# A heated exhaust line: how the required wall temperature responds to flow, pressure and bore

A round pipe of length $L$ and bore $D$ carries nitrogen with small amounts of NH₃ and HCl from a pump outlet ($x=0$, pressure $p_1$) to an abatement unit ($x=L$, pressure $p_2$). For laminar viscous flow at a uniform mean gas temperature,

$$p(x)^2=p_1^2-(p_1^2-p_2^2)\,\frac{x}{L}. \qquad (1)$$

Let one mole of a salt decompose into $n_i$ moles of gas $i$, with $n=\sum_i n_i$. The salt cannot deposit where the wall temperature $T(x)$ obeys

$$T(x)>T_*(x)=\frac{\Delta H}{\Delta S-nR\ln[p(x)/p_0]-R\sum_i n_i\ln y_i}, \qquad (2)$$

provided the denominator is positive. Here $y_i$ are the mole fractions, $R$ is the gas constant, and $\Delta H>0$ and $\Delta S$ are the molar enthalpy and entropy of decomposition at the standard pressure $p_0$. For NH₄Cl(s) ⇌ NH₃ + HCl, both $n_i$ equal 1 and $n=2$.

**Question.** One condition is changed: a reactant flow, the nitrogen flow, the outlet pressure, the length, the bore or the gas temperature. Does the inlet threshold $T_1=T_*(0)$ rise or fall, and by how much?

## At equation (1): why the square of the pressure is linear

The premises are an ideal gas of uniform temperature $T_g$ and viscosity $\mu$, steady and fully developed laminar flow, no slip at the wall, and a pressure that is uniform over each cross-section. Inertia is left out of the momentum balance. With $\rho$ the distance from the axis, the axial velocity $u$ then satisfies

$$\frac{\mu}{\rho}\frac{d}{d\rho}\left(\rho\frac{du}{d\rho}\right)=\frac{dp}{dx},\qquad u=-\frac{dp}{dx}\,\frac{D^2/4-\rho^2}{4\mu}.$$

Integration over the cross-section gives the volume flow $\dot V=-(\pi D^4/128\mu)\,dp/dx$. The gas expands as it moves, so the conserved quantity is the molar flow $F=p\dot V/RT_g$. Since $2p\,dp/dx=d(p^2)/dx$, the slope of $p^2$ is constant. This gives (1), with

$$B\equiv p_1^2-p_2^2=\frac{256\,\mu FRT_gL}{\pi D^4}. \qquad (3)$$

By convention the downstream unit fixes $p_2$ and the pump delivers $F$. The inlet pressure adjusts to $p_1=\sqrt{p_2^2+B}$.

## At equation (2): which way the inequality points

Take the salt as a pure solid, and $\Delta H$ and $\Delta S$ as independent of temperature. Take the mole fractions at the wall to be those of the entering gas, as for a well-mixed stream that has lost nothing upstream. The Gibbs energy of decomposition is

$$\Delta G=\Delta H-T\,(\Delta S-R\ln Q),\qquad Q=\prod_i\left(\frac{y_i\,p}{p_0}\right)^{n_i}.$$

The solid cannot grow where $\Delta G<0$, because decomposition is then the spontaneous direction. If $\Delta S-R\ln Q$ is positive, division by it gives (2). If it is zero or negative, no temperature makes $\Delta G$ negative.

The temperature in $\Delta G$ is that of the wall, where the solid would sit. The gas temperature $T_g$ enters through the pressure, by (3).

## At the profile: why the upstream end needs the hottest wall

Differentiating $T_*=\Delta H/(\Delta S-R\ln Q)$ gives $dT_*/d\ln Q=RT_*^2/\Delta H$, which is positive. At fixed composition $Q\propto p^n$, and (1) gives $d\ln p/dx=-B/(2Lp^2)$. Hence

$$\frac{dT_*}{dx}=-\frac{nRT_*^2}{\Delta H}\,\frac{B}{2Lp^2}<0. \qquad (4)$$

The threshold falls from $T_1$ at the inlet to $T_2=T_*(L)$ at the outlet. A wall of uniform temperature satisfies (2) along the whole pipe if it is hotter than $T_1$.

## At the word "changed": one ratio carries every response

The reciprocal $1/T_*$ is linear in $\ln Q$. A change that multiplies the inlet value $Q_1$ by $r$ therefore lowers $1/T_1$ by $(R/\Delta H)\ln r$. Solving for the shift gives

$$\delta T_1=\frac{\theta\ln r}{1-(\theta/T_1)\ln r},\qquad \theta=\frac{RT_1^2}{\Delta H}. \qquad (5)$$

While the new threshold exists, the denominator is positive and the shift has the sign of $\ln r$. To first order it is $\theta\ln r$. The denominator shows that this estimate understates a rise and overstates the size of a fall.

For NH₄Cl, with the reactant molar flows $F_{\mathrm{NH_3}}$ and $F_{\mathrm{HCl}}$,

$$Q_1=\frac{F_{\mathrm{NH_3}}F_{\mathrm{HCl}}}{F^2}\,\frac{p_2^2+B}{p_0^2}. \qquad (6)$$

Define $w=B/p_1^2$, the share of $p_1^2$ that is due to friction, so that $0<w<1$. Multiplying $B$ by $b$ multiplies $p_1^2$ by $1+w(b-1)$. Multiplying $p_2$ by $s$ multiplies $p_1^2$ by $1+(1-w)(s^2-1)$. For small changes at fixed viscosity, (3) and (6) give

$$\frac{dT_1}{\theta}=d\ln F_{\mathrm{NH_3}}+d\ln F_{\mathrm{HCl}}-(2-w)\,d\ln F+2(1-w)\,d\ln p_2+w\,(d\ln L+d\ln T_g-4\,d\ln D). \qquad (7)$$

Every coefficient keeps its sign over $0<w<1$. The two numbers $\theta$ and $w$ thus set the first-order size of each response, and the signs do not depend on them.

## At the numbers: a reference line near 1 atm

The model salt has the stoichiometry of NH₄Cl, with assumed values $\Delta H$ = 180 kJ/mol and $\Delta S$ = 290 J/(mol K) at $p_0$ = 100 kPa. The gas has an assumed temperature of 500 K and an assumed viscosity of 2.5 × 10⁻⁵ Pa s. All temperatures calculated below belong to this model.

The pipe has $L$ = 10 m and $D$ = 20 mm, and ends at $p_2$ = 101.325 kPa. The total flow is 0.005 mol/s, including 2 × 10⁻⁵ mol/s of NH₃ and 5 × 10⁻⁶ mol/s of HCl.

The Reynolds number is $\mathrm{Re}=4FM/(\pi\mu D)$, where the molar mass $M$ is taken as that of nitrogen (28 amu per molecule). The model treats the flow as laminar up to an assumed limit of 2000. The reference line has Re = 357.

Equations (2), (3) and (5) give:

- a pressure drop $p_1-p_2$ of 13.1 Pa, with $w$ = 2.58 × 10⁻⁴;
- an inlet threshold $T_1$ = 457.9 K;
- a response scale $\theta$ = 9.68 K.

Since $Q$ at the outlet is $(1-w)Q_1$, the span of the profile is

$$T_1-T_2=-\frac{RT_1T_2}{\Delta H}\ln(1-w). \qquad (8)$$

This tends to $\theta w$ for small $w$ and equals 0.00250 K here.

## At the question: predictions by reasoning

In these changes a reactant replaces nitrogen at fixed $F$, and $F$ is raised by adding nitrogen at fixed reactant flows. The viscosity and $M$ are held fixed. Each estimate uses $\delta T_1\approx\theta\ln r$ and the leading order in $w$.

**Double the NH₃ flow.** The pressure is unchanged and one partial pressure doubles, so $r=2$. The threshold rises by about $\theta\ln2$. Doubling HCl has the same effect although HCl is the scarcer reactant, because (6) contains the product of the two flows.

**Double both reactant flows.** Two partial pressures double, so $r=4$. The rise is about $2\theta\ln2$.

**Double the total flow.** Dilution divides the product of the mole fractions by 4, while friction multiplies $p_1^2$ by $1+w$. Dilution wins because $w<1$. Near 1 atm the threshold falls by about $2\theta\ln2$.

**Raise the outlet pressure by the factor $s$ = 1.1.** With small $w$ the whole pipe follows the outlet, and both partial pressures grow by nearly $s$. The rise is about $2\theta\ln s$.

**Double the length.** The composition is unchanged and $B$ doubles. The rise is about $\theta w$, so the profile gains roughly one more span at its upstream end.

**Halve the bore.** By (3), $B$ grows by the factor $2^4=16$. The rise is about $15\,\theta w$.

**Raise the gas temperature by the factor $s$.** At a given pressure the same molar flow occupies more volume, and $B$ grows by $s$. The threshold rises by about $(s-1)\theta w$.

## At the answer: the same changes by calculation

The last column comes from (2) and (3), evaluated anew with the changed condition.

| Change | Ratio $r$ | Reasoned shift (K) | Calculated shift (K) |
|---|---|---|---|
| NH₃ flow doubled | $2$ | +6.71 | +6.81 |
| Both reactant flows doubled | $4$ | +13.4 | +13.8 |
| Total flow doubled | $(1+w)/4$ | −13.4 | −13.0 |
| Outlet pressure times $s$ | $1+(1-w)(s^2-1)$ | +1.85 | +1.85 |
| Length doubled | $1+w$ | +0.00250 | +0.00250 |
| Bore halved | $1+15w$ | +0.0374 | +0.0374 |
| Gas temperature times $s$ | $1+w(s-1)$ | +2.50 × 10⁻⁴ | +2.50 × 10⁻⁴ |

Each prediction has the calculated sign and lies within 4 percent of the calculated size. The largest Reynolds number in the table is 713, inside the laminar range. Every threshold stays below $T_g$, so a wall held at the gas temperature satisfies (2) in all these cases.

Halving the bore has less than a hundredth of the effect of doubling the NH₃ flow. The smallest bore in the laminar range is 3.57 mm, and narrowing the whole pipe to it raises $T_1$ by 2.21 K. This is still less than the effect of doubling the NH₃ flow.

## At "near 1 atm": the same pipe as a foreline

Now lower $p_2$ to 2 kPa, with the same flows. Neither $B$ nor Re contains the pressure, so both are unchanged. Three predictions follow:

- $Q_1$ falls, and the threshold falls with it.
- $\theta\propto T_1^2$ falls, so the responses to the reactant flows weaken.
- $w$ grows, so the profile steepens and the responses to length and bore strengthen.

The calculation gives $p_1$ = 2.58 kPa. The first-order estimate of the shift is −71.1 K, and (5) gives −61.5 K. The threshold now runs from 396.3 K at the inlet through 394.7 K at mid-length to 392.7 K at the outlet. With the new values $\theta$ = 7.26 K and $w$ = 0.398, the same seven changes give:

| Change | Ratio $r$ | Estimate $\theta\ln r$ (K) | Calculated shift (K) |
|---|---|---|---|
| NH₃ flow doubled | 2 | +5.03 | +5.09 |
| Both reactant flows doubled | 4 | +10.1 | +10.3 |
| Total flow doubled | 0.350 | −7.63 | −7.48 |
| Outlet pressure times $s$ | 1.13 | +0.863 | +0.865 |
| Length doubled | 1.40 | +2.43 | +2.45 |
| Bore halved | 6.97 | +14.1 | +14.6 |
| Gas temperature times $s$ | 1.04 | +0.283 | +0.284 |

The signs are the same, but the ranking has changed. In the foreline, halving the bore raises the threshold more than doubling both reactant flows does.

The change of ranking can be followed in the plot, which shows the calculated rise of $T_1$ against $p_2$ for four of the changes, each starting from the reference length, bore, flows and gas temperature. The responses to the reactant flows vary little with pressure, while those to length and bore fall roughly as $1/p_2^2$ once $w$ is small. Halving the bore matches doubling both reactant flows where $1+15w=4$, that is at $w=1/5$ or $p_2=2\sqrt{B}$ = 3.25 kPa, and has the larger effect below this pressure.

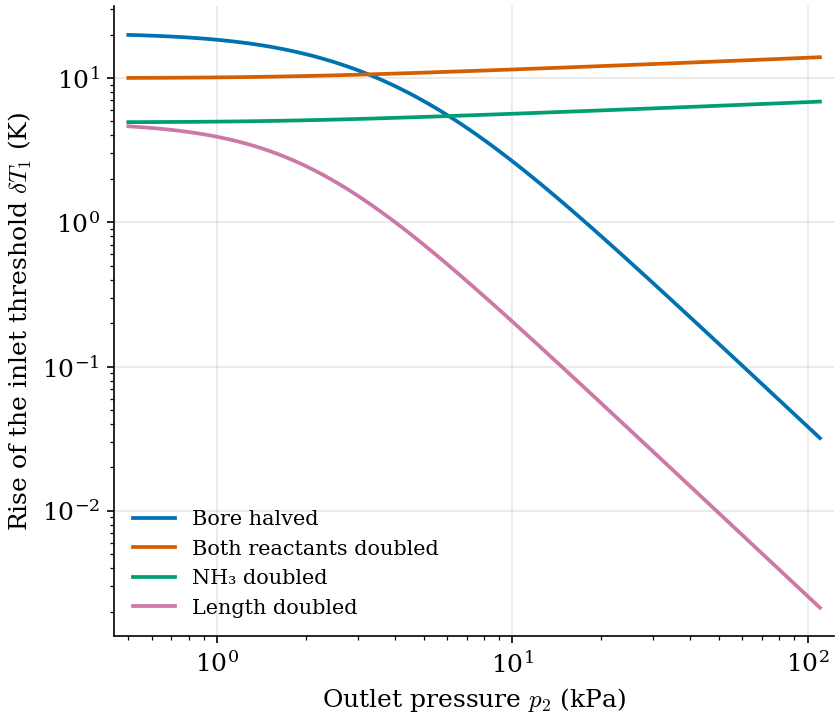

## At the heater setting: two inverse questions

The factor on $Q_1$ that brings the threshold to a chosen temperature $T$ is

$$r_T=\exp\left[-\frac{\Delta H}{R}\left(\frac1T-\frac1{T_1}\right)\right]. \qquad (9)$$

**How much nitrogen lowers the threshold by $\tau$ = 10 K?** Let the total flow grow by the factor $f$. For small $w$, $r\approx f^{-2}$, which predicts $f\approx e^{\tau/2\theta}$ = 1.68 near 1 atm. The foreline should need more, because its $\theta$ is smaller and friction cancels part of the dilution. Setting $[1+w(f-1)]/f^2=r_T$ at $T=T_1-\tau$ and taking the positive root gives

$$f=\frac{w+\sqrt{w^2+4r_T(1-w)}}{2r_T}.$$

The result is 1.70 near 1 atm and 2.59 in the foreline. Both flows remain in the laminar range.

**What if a uniform wall is $\tau$ = 1 K colder than $T_1$?** By (4), the condition fails first at the inlet. Equation (1) gives $Q(x)/Q_1=1-wx/L$, and gas of the entering composition is supersaturated where this exceeds $r_T$ at the wall temperature. For a wall between $T_2$ and $T_1$, the supersaturated stretch ends at

$$\frac{x_c}{L}=\frac{1-r_T}{w},$$

which is $\tau/(\theta w)$ to first order in $\tau$. In the foreline the estimate is 0.346 and the calculated fraction is 0.324. Near 1 atm the same shortfall exceeds the span (8), so gas of the entering composition is supersaturated at the wall along the entire pipe.